## Density of states and carrier density in Kane valleys

### Premises and conventions

Consider a conduction band with $g_v$ equivalent valleys. The following premises are used.

1. Energy $E$ is measured upward from the common valley edge, and $\mathbf k$ is measured from the minimum of the valley concerned. The Fermi level $E_F$ is measured from the same edge.
2. In the principal axes of a valley the dispersion is
$$\gamma(E)\equiv E(1+\alpha E)=\frac{\hbar^2}{2}\left(\frac{k_1^2}{m_1}+\frac{k_2^2}{m_2}+\frac{k_3^2}{m_3}\right),\qquad \alpha>0, \tag{1}$$
where $m_1,m_2,m_3$ are the masses at the edge. The branch with $E\ge 0$ is the conduction band, and (1) is used for all $E\ge0$.
3. Valleys are counted independently, each $\mathbf k$ state holds two spin states of equal energy, and the crystal is large enough for the sum over $\mathbf k$ to become an integral with density $1/(2\pi)^3$ per unit volume.
4. The electrons are in equilibrium at temperature $T$, with occupation $f(E)=[1+e^{(E-E_F)/kT}]^{-1}$. In formulas $k$ next to $T$ is the Boltzmann constant.

The Fermi integrals are normalised as
$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}},\qquad \eta=\frac{E_F}{kT}. \tag{2}$$

### Counting the states

For $E\ge0$ the derivative $\gamma'(E)=1+2\alpha E$ is positive, so $\gamma$ increases with $E$. A state therefore has energy at most $E$ precisely when the right side of (1) is at most $\gamma(E)$. This condition describes a solid ellipsoid with semi-axes
$$\kappa_i=\frac{\sqrt{2m_i\gamma(E)}}{\hbar},\qquad i=1,2,3.$$
Its volume is
$$\frac{4\pi}{3}\kappa_1\kappa_2\kappa_3=\frac{4\pi}{3}\,\frac{(2\gamma)^{3/2}\sqrt{m_1m_2m_3}}{\hbar^3}.$$
Multiplication by $2g_v/(2\pi)^3$ gives the number of states per unit crystal volume with energy at most $E$:
$$N(E)=\frac{g_v\sqrt{m_1m_2m_3}\,(2\gamma)^{3/2}}{3\pi^2\hbar^3}.$$
The masses and the valley number enter through one combination. Define the density-of-states mass at the edge by
$$m_d=g_v^{2/3}(m_1m_2m_3)^{1/3}. \tag{3}$$
This convention places the valley number inside $m_d$, so no further factor $g_v$ appears below. Then
$$N(E)=\frac{[2m_d\gamma(E)]^{3/2}}{3\pi^2\hbar^3}. \tag{4}$$
The density of states per unit volume and energy, with both spins and all valleys included, is $g=dN/dE$. The chain rule gives
$$\boxed{g(E)=\frac{(2m_d)^{3/2}}{2\pi^2\hbar^3}\,\gamma^{1/2}(E)\,(1+2\alpha E)}\tag{5}$$

Equation (5) can also be written in the parabolic form $(2m_D)^{3/2}E^{1/2}/(2\pi^2\hbar^3)$ with an energy-dependent mass. Equating the two forms gives
$$m_D(E)=m_d(1+\alpha E)^{1/3}(1+2\alpha E)^{2/3}=m_d\left[1+\tfrac53\alpha E+O(\alpha^2E^2)\right]. \tag{6}$$
The same procedure applied to the cumulative count (4) gives a different mass, $m_N(E)=m_d(1+\alpha E)$. The two differ because $g$ contains the derivative of $\gamma$ and $N$ does not.

### The carrier density as one integral

The electron density is $n=\int_0^\infty g(E)f(E)\,dE$. Set $x=E/kT$ and $a=\alpha kT$. Then
$$\gamma^{1/2}=(kT)^{1/2}x^{1/2}(1+ax)^{1/2},\qquad dE=kT\,dx,$$
and
$$n=\frac{(2m_dkT)^{3/2}}{2\pi^2\hbar^3}\int_0^\infty\frac{x^{1/2}h(ax)}{1+e^{x-\eta}}\,dx,\qquad h(u)=(1+u)^{1/2}(1+2u).$$
Introduce the effective density of states of the edge,
$$N_c=2\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2}. \tag{7}$$
The ratio of the prefactor to $N_c$ is
$$\frac{2^{3/2}}{2\pi^2}\cdot\frac{(2\pi)^{3/2}}{2}=\frac{2}{\sqrt\pi}=\frac{1}{\Gamma(3/2)}.$$
Hence
$$\frac{n}{N_c}=\frac{2}{\sqrt\pi}\int_0^\infty\frac{x^{1/2}h(ax)}{1+e^{x-\eta}}\,dx. \tag{8}$$

### First-order expansion with a bounded remainder

Two differentiations of $h$ give
$$h'(u)=\frac{5+6u}{2(1+u)^{1/2}},\qquad h''(u)=\frac{7+6u}{4(1+u)^{3/2}}.$$
Thus $h(0)=1$ and $h'(0)=5/2$. A third differentiation gives
$$h'''(u)=-\frac{9+6u}{8(1+u)^{5/2}}<0\qquad(u\ge0),$$
so $h''$ decreases from its value $7/4$ at $u=0$ while remaining positive. Taylor's theorem with integral remainder reads
$$h(u)=1+\frac52u+\int_0^u(u-s)h''(s)\,ds.$$
Since $0<h''(s)\le7/4$, the remainder satisfies
$$0\le h(u)-1-\frac52u\le\frac78u^2,\qquad u\ge0. \tag{9}$$

Insert $u=ax$ in (8). The constant term gives $F_{1/2}(\eta)$ by definition (2). The linear term gives
$$\frac{5a}{2}\,\frac{1}{\Gamma(3/2)}\int_0^\infty\frac{x^{3/2}dx}{1+e^{x-\eta}}
=\frac{5a}{2}\,\frac{\Gamma(5/2)}{\Gamma(3/2)}\,F_{3/2}(\eta)
=\frac{15}{4}\,a\,F_{3/2}(\eta),$$
because $\Gamma(5/2)=\tfrac32\Gamma(3/2)$. Therefore, to first order in $\alpha kT$ at fixed $\eta$,
$$\boxed{n\simeq N_c\left[F_{1/2}(\eta)+\frac{15}{4}\,\alpha kT\,F_{3/2}(\eta)\right]}\tag{10}$$

The inequality (9) holds at every $x\ge0$, and the other factors of the integrand are non-negative. It may therefore be integrated. With $\Gamma(7/2)/\Gamma(3/2)=15/4$, the part of $n$ omitted from (10) obeys
$$0\le\frac{n}{N_c}-F_{1/2}(\eta)-\frac{15}{4}aF_{3/2}(\eta)\le\frac{105}{32}\,a^2F_{5/2}(\eta). \tag{11}$$
Under the stated premises, (10) thus never overestimates the density, and (11) bounds the omitted part for any $\eta$.

### The non-degenerate limit

For $\eta\to-\infty$,
$$\frac{e^{-\eta}}{1+e^{x-\eta}}=\frac{1}{e^\eta+e^x}\longrightarrow e^{-x},$$
and the left side is bounded by $e^{-x}$. Dominated convergence gives $F_j(\eta)e^{-\eta}\to1$ for each $j>-1$, and (8) becomes
$$\frac{n}{N_c}e^{-\eta}\longrightarrow B(a)=\frac{2}{\sqrt\pi}\int_0^\infty(x+ax^2)^{1/2}(1+2ax)e^{-x}dx.$$
The factor before the exponential is the derivative of $\tfrac23(x+ax^2)^{3/2}$. Integration by parts, with vanishing boundary terms, yields
$$B(a)=\frac{4}{3\sqrt\pi}\int_0^\infty(x+ax^2)^{3/2}e^{-x}dx.$$
Now substitute $1+2ax=\cosh t$ and put $z=1/(2a)$. Then
$$x+ax^2=\frac{\sinh^2t}{4a},\qquad dx=\frac{\sinh t\,dt}{2a},\qquad e^{-x}=e^{z}e^{-z\cosh t}.$$
The modified Bessel function has the integral representation
$$K_2(z)=\frac{z^2}{3}\int_0^\infty e^{-z\cosh t}\sinh^4t\,dt,\qquad z>0.$$
Consequently
$$B(a)=\frac{4}{3\sqrt\pi}\,\frac{e^z}{16a^{5/2}}\,\frac{3K_2(z)}{z^2}
=\frac{e^{1/(2a)}}{\sqrt{\pi a}}\,K_2\!\left(\frac{1}{2a}\right). \tag{12}$$
The large-argument expansion of $K_2$ is
$$K_2(z)=\sqrt{\frac{\pi}{2z}}\,e^{-z}\left[1+\frac{15}{8z}+\frac{105}{128z^2}+O(z^{-3})\right],$$
so that
$$B(a)=1+\frac{15}{4}a+\frac{105}{32}a^2+O(a^3).$$
The linear term reproduces (10). The quadratic term equals the upper bound in (11), so the coefficient of that bound cannot be lowered for all $\eta$ and $a$.

This limit also defines a thermal density-of-states mass $m_{\rm th}$: the mass of a parabolic band that gives the same density at the same $T$ and $\eta$. Since $N_c\propto m_d^{3/2}$,
$$m_{\rm th}=m_d\,B(a)^{2/3}=m_d\left[1+\frac52\alpha kT+O(a^2)\right].$$
In a non-degenerate parabolic band the mean electron energy is $\tfrac32kT$. Inserting this energy in (6) gives the same first-order correction, $\tfrac53\cdot\tfrac32=\tfrac52$.

### The degenerate limit

For $T\to0$ at fixed $E_F>0$, all states up to $E_F$ are filled and those above it are empty. Equation (4) then gives
$$n\to N(E_F)=\frac{(2m_dE_F)^{3/2}}{3\pi^2\hbar^3}(1+\alpha E_F)^{3/2}.$$
In the same limit $\eta\to\infty$, and (2) has the leading form $F_j(\eta)\simeq\eta^{j+1}/\Gamma(j+2)$. The ratio of the second term in (10) to the first becomes
$$\frac{15}{4}\,\alpha kT\,\eta\,\frac{\Gamma(5/2)}{\Gamma(7/2)}=\frac32\alpha E_F.$$
This is the linear term of $(1+\alpha E_F)^{3/2}$. In this limit the small parameter is $\alpha E_F$, since $kT$ has dropped out of the ratio.

### Numerical illustration: a model of the silicon Δ valleys

Take a model of the silicon Δ valleys with equivalent ellipsoids on the cube axes, their assumed number being $g_v$ = 6. The assumed longitudinal mass is 0.9 $m_e$, the assumed transverse mass, which occurs twice, is 0.2 $m_e$, and the assumed non-parabolicity is $\alpha$ = 0.5 eV⁻¹. The temperature is 500 K, and the Fermi level is set 50 meV above the valley edge. The results below belong to this model.

Equation (3) gives
$$m_d=(6^2m_lm_t^2)^{1/3},$$
which is 1.09 $m_e$. The thermal energy is 43.1 meV, so that $a=\alpha kT$ = 0.0215 and $\eta$ = 1.16. Equation (7) gives $N_c$ = 6.15 × 10¹⁹ cm⁻³.

The Fermi level lies above the edge, so the Fermi integrals are kept:

| Quantity | Value |
|---|---|
| $F_{1/2}(\eta)$ | 1.746 |
| $F_{3/2}(\eta)$ | 2.269 |
| $\tfrac{15}{4}\alpha kT\,F_{3/2}(\eta)$ | 0.1833 |
| Sum in the bracket of (10) | 1.929 |
| Integral (8), evaluated numerically | 1.933 |

The parabolic term alone gives a density of 1.073 × 10²⁰ cm⁻³. The first-order result (10) is

$n$ = 1.186 × 10²⁰ cm⁻³,

an increase of 10.5 percent over the parabolic term. Numerical integration of (8) gives 1.188 × 10²⁰ cm⁻³. The part omitted from the bracket of (10) is 0.00395, which lies between zero and the bound 0.00402 set by (11).

The Fermi level $E_F$ is varied in the plot, which shows the density from (8) and from (10), each divided by the parabolic term $N_cF_{1/2}(\eta)$, with $T$ = 500 K and $\alpha$ = 0.5 eV⁻¹ held fixed. Well below the valley edge both ratios lie close to the non-degenerate limit $B(a)$. As $E_F$ moves up into the band the non-parabolic correction grows, and the first-order result falls visibly below the full integral.

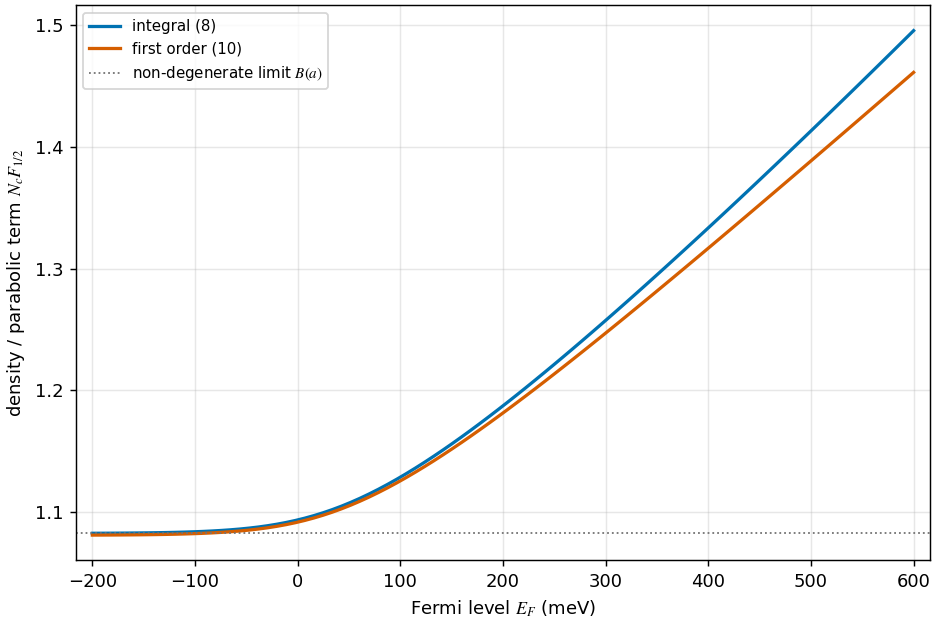

The integral can be checked without the density of states (5) by summing over $\mathbf k$ directly. With $s^2=\gamma/kT$, equation (4) reads $N=N_c\,4s^3/(3\sqrt\pi)$, and the positive root of $\gamma=E(1+\alpha E)$ gives
$$\frac{n}{N_c}=\frac{4}{\sqrt\pi}\int_0^\infty\frac{s^2\,ds}{1+e^{\varepsilon(s)-\eta}},\qquad \varepsilon(s)=\frac{\sqrt{1+4as^2}-1}{2a}.$$
Its numerical value is 1.933, in agreement with the integral (8).